Optimum segment length of a hierarchical bit line

A static memory column with N rows can hang every cell on one long bit line, or it can be cut into segments that reach a shared global line through switches. Short segments put few cells on the moving wire, but they need many switches. This guide finds the segment length with the least switched capacitance. At each "Predict" prompt, cover the lines below it and write down your answer before you go on.

1. The column and its loads

Take the bit line that the selected cell discharges during a read. Its structure is as follows.

• The N rows are divided into equal segments of m rows, so there are N/m segments.
• Each segment has a local bit line. One switch joins it to a global bit line that runs past all N rows.
• During an access, the switch of the selected segment is on and all other switches are off. An off switch isolates its local line completely.

Four capacitances describe the loads. Each is constant during the voltage swing, and its far side sits at a fixed potential.

• c is the load of one row on a local line: the junction of one access transistor plus the local wire of that row.
• s is the load that one switch places on the global line through its global terminal, whether the switch is on or off.
• w is the load of the global wire per row.
• k is the additional load of the selected switch when it is on, from its local terminal and its channel.

The values c, s and w are positive, and k is positive or zero. The size of the switch is fixed while m varies, so none of the four depends on m.

The switches are large and of low resistance. This enters as a premise about settling: by the end of the discharge, the selected local line and the global line have reached the same voltage, and by the end of the precharge both are back at the supply voltage V. Every capacitor that moves therefore moves by the same swing ΔV.

2. Counting what moves

Predict: which loads change their voltage in one access, and how many of each are there?

The selected local line carries m rows, which gives m c. The other local lines are isolated and keep their voltage, so they give nothing.

The global line touches the global terminal of every switch, including those that are off. There are N/m switches, which gives (N/m) s.

The global wire passes N rows, which gives N w.

The sum of these three parts is

C(m) = m c + (N/m) s + N w.   (1)

The selected switch adds k, since one switch is on per access. The whole moving load is

T(m) = C(m) + k.   (2)

Because k does not depend on m, T and C have their minimum at the same m.

3. From capacitance to energy

Predict: if the line has dropped by ΔV, how much energy does the supply deliver to restore it? Is there a factor 1/2?

While the line voltage v rises by dv, the charge T dv flows onto the line. The supply delivers this charge at its own fixed voltage V, so it spends V T dv. Integration from V − ΔV to V gives

E = ∫ V T dv = T V ΔV.   (3)

There is no factor 1/2, because the voltage that multiplies the charge is the constant supply voltage and not the rising line voltage. E counts the energy that restores the bit line. The energy of the switch control signals and of the decoder lies outside this account.

With V and ΔV fixed, E is proportional to T. The m that minimises C therefore minimises E as well.

4. The two competing terms

Predict: what happens to each term of equation (1) when m is doubled?

The first term doubles, the second is halved, and the third stays the same. The competition is between local cells and switch terminals. The global wire takes no part in it.

For the moment, let m be any positive real number. Whole numbers return in section 7.

Differentiate equation (1) with respect to m:

dC/dm = c − N s/m².   (4)

Predict: what does setting this slope to zero say about m?

It gives m² = N s/c. The positive root is

m₀ = √(N s/c).   (5)

The slope is negative for m < m₀, since N s/m² then exceeds c. It is positive for m > m₀. C therefore falls up to m₀ and rises beyond it, which makes m₀ the one minimum over all positive m.

5. The minimum value, with a second proof

Predict: at m₀, which is larger, the load of the local cells or the load of the switch terminals?

Insert m₀ into each term:

m₀ c = c √(N s/c) = √(N s c),

(N/m₀) s = N s √(c/(N s)) = √(N s c).

The two loads are equal. Their sum, together with the global wire, is

C₀ = 2 √(N s c) + N w.   (6)

The same result follows without calculus. Look at the square of a difference:

(√(m c) − √(N s/m))² = m c + N s/m − 2 √(m c · N s/m).

In the last root m cancels, which leaves 2 √(N s c). Solve for the first two terms on the right and add N w:

C(m) = (√(m c) − √(N s/m))² + 2 √(N s c) + N w.   (7)

Predict: how can you read the minimum directly from equation (7)?

A square of a real number is never negative, so C(m) is at least 2 √(N s c) + N w. Equality requires the square to vanish, which means m c = N s/m. This is again m = √(N s/c). Equations (5) and (6) are thus confirmed together.

6. When the optimum lies inside the column

A segment contains at least one row and at most N rows. The optimum must satisfy 1 ≤ m₀ ≤ N.

Predict: what do these two limits demand of the ratio s/c?

Square the limits and use m₀² = N s/c. The result is

1/N ≤ s/c ≤ N.   (8)

If s/c is larger than N, then m₀ exceeds N, and C falls over the whole permitted range. The least value of C then belongs to m = N, a single segment. If s/c is smaller than 1/N, then m₀ is below 1, and C rises over the whole permitted range. The least value then belongs to m = 1.

7. Segments with a whole number of rows

For equal segments, m must be a whole number that divides N. In general m₀ is not such a number. Since C falls before m₀ and rises after it, the best permitted length is one of the two permitted neighbours of m₀, or m₀ itself if it is permitted.

Let a and b be two permitted lengths with a < b.

Predict: is the better one simply the one closer to m₀?

Subtract the two loads:

C(b) − C(a) = (b − a) c + N s (1/b − 1/a)
= (b − a) c − N s (b − a)/(a b)
= (b − a) (c − N s/(a b)).   (9)

The factor b − a is positive. The sign of the difference is therefore the sign of c − N s/(a b), and the rule is:

• If a b > m₀², the shorter length a has the smaller load.
• If a b < m₀², the longer length b has the smaller load.
• If a b = m₀², both have the same load.

The dividing point is the geometric mean √(a b), not the arithmetic mean. What counts is the ratio to m₀, not the distance from it.

8. The price of rounding

Write the chosen length as m = r m₀. By section 5, the first term of equation (1) becomes r √(N s c), and the second becomes √(N s c)/r. The excess over the minimum is

C(r m₀) − C₀ = √(N s c) (r + 1/r − 2) = √(N s c) (r − 1)²/r.   (10)

Predict: which costs more, a segment twice too long or one twice too short?

Neither. Replacing r by 1/r leaves r + 1/r unchanged, so both cost the same.

Now let N be a power of two, let m be restricted to powers of two, and let m₀ lie between 1 and N. Two neighbouring permitted lengths differ by the factor 2. The nearer one, measured by ratio, is then within a factor √2 of m₀. The excess grows as r moves away from 1 in either direction, so its largest possible value occurs at r = √2:

√(N s c) (√2 + 1/√2 − 2) = √(N s c) (3/√2 − 2).

Relative to the part 2 √(N s c) of the minimum, this is 3/(2√2) − 1, or 6.07 percent. Rounding to the better power of two raises the sum of cell and switch loads by no more than this fraction.

9. What a larger switch does

Suppose that a switch is widened by a factor q, and that both of its loads grow in proportion: s becomes q s, and k becomes q k. The values c and w stay the same.

Predict: if the switch is made four times as wide, how does the optimum segment length change?

Equation (5) contains s under a square root, so m₀ is multiplied by √q. For q = 4, the segments become twice as long and their number is halved. The new minimum of the whole load is

T₀(q) = 2 √q √(N s c) + N w + q k.   (11)

A wide switch thus calls for fewer, longer segments. Re-optimising m limits the growth of the first term to √q, while the load k of the selected switch grows in full proportion to q.

10. Does segmentation pay at all?

The alternative is a flat bit line without switches and without a separate global wire. With the same load c per row, its capacitance is N c. For the same V and ΔV, segmentation at m₀ saves energy if

2 √(N s c) + N w + k < N c.   (12)

Predict: what can you say at once if w is at least as large as c?

Then N w alone is at least N c, and the condition cannot be met. The global wire must have less load per row than the local line with its cells.

For w < c, set y = √N and collect the terms:

(c − w) y² − 2 √(s c) y − k > 0.   (13)

The left side is a parabola in y that opens upwards. The product of its roots is −k/(c − w), which is not positive, and their sum is positive. There is therefore one positive root, and the condition holds for every y above it. The quadratic formula gives the row count at break-even:

N_b = [ (√(s c) + √(s c + k (c − w))) / (c − w) ]².   (14)

For N > N_b, the optimised segmented line has the smaller load, with m treated as a real number and m₀ at least 1.

Predict: could condition (12) hold while m₀ exceeds N?

No. Condition (12) implies 2 √(N s c) < N c. Squaring and dividing by 4 N c gives s < N c/4. Hence m₀ = √(N s/c) < N/2, and the optimum has more than two segments when m is treated as real.

11. Numerical illustration: a low-power SRAM column with large switches

The model column has N = 512 rows, a supply of V = 0.8 V and a read swing of ΔV = 0.1 V. The four loads are assumed parameters of this model:

• assumed cell load per row: c = 0.2 fF
• assumed global-terminal load per switch: s = 2 fF
• assumed global-wire load per row: w = 0.05 fF
• assumed additional load of the selected switch: k = 3 fF

The large switch appears in the ratio s/c = 10. This ratio lies between 1/N and N, so the optimum is inside the column.

Predict: estimate m₀ from equation (5), then choose a power of two.

The continuous optimum is

m₀ = √(N s/c) = 71.6 rows,

and the corresponding minimum is

C₀ = 2 √(N s c) + N w = 54.2 fF.

The neighbouring powers of two are 64 and 128. Their product is 8192, while m₀² = 5120. The product is larger, so rule (9) selects the shorter length, m = 64. The column then has 8 segments.

The loads at this length are:

• local cells: m c = 12.8 fF
• switch terminals: (N/m) s = 16 fF
• global wire: N w = 25.6 fF
• sum of the three: C = 54.4 fF
• selected switch included: T = 57.4 fF

Rounding from m₀ to the permitted length costs 0.18 fF. For comparison, C would be 59.2 fF with segments of 128 rows and 64 fF with segments of 32 rows.

The plot below shows C and its three parts against the segment length, with N = 512 rows, c = 0.2 fF, s = 2 fF and w = 0.05 fF held fixed. The curves of the local cells and the switch terminals cross at m₀ = 71.6 rows, and the sum has its minimum at this same length. Around it the sum is flat, so the point at 64 rows lies almost at the minimum, while those at 32 and 128 rows lie visibly higher.

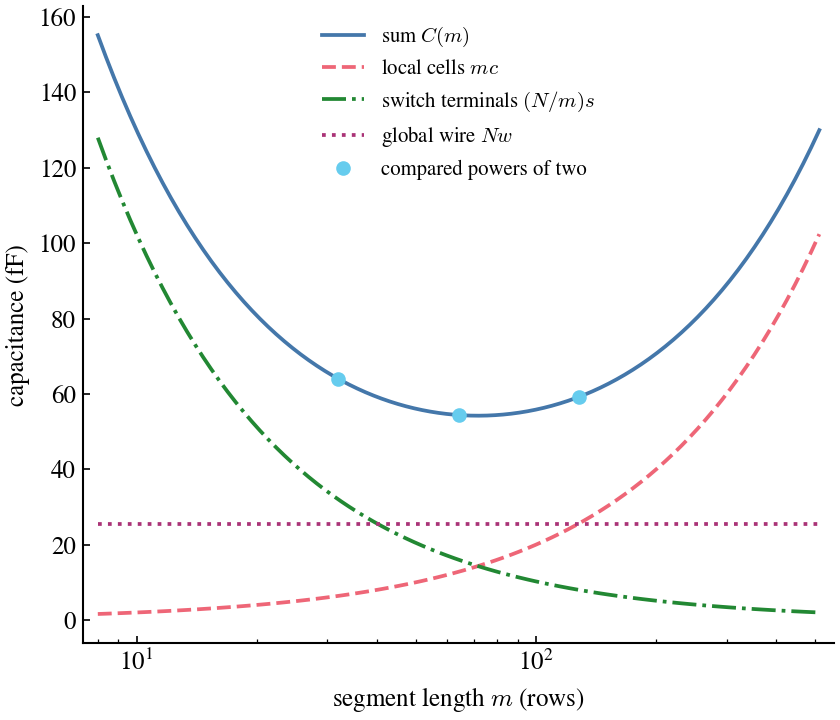

The flat line has the load N c = 102 fF. Equation (14) puts the break-even at N_b = 107 rows, which is below the row count of this column, so segmentation pays.

Equation (3) turns the loads into energy per read for the one discharged bit line:

• segmented: E = T V ΔV = 4.59 fJ
• flat: E = N c V ΔV = 8.19 fJ

In this model, segments of 64 rows reduce the energy that restores the bit line by 43.9 percent.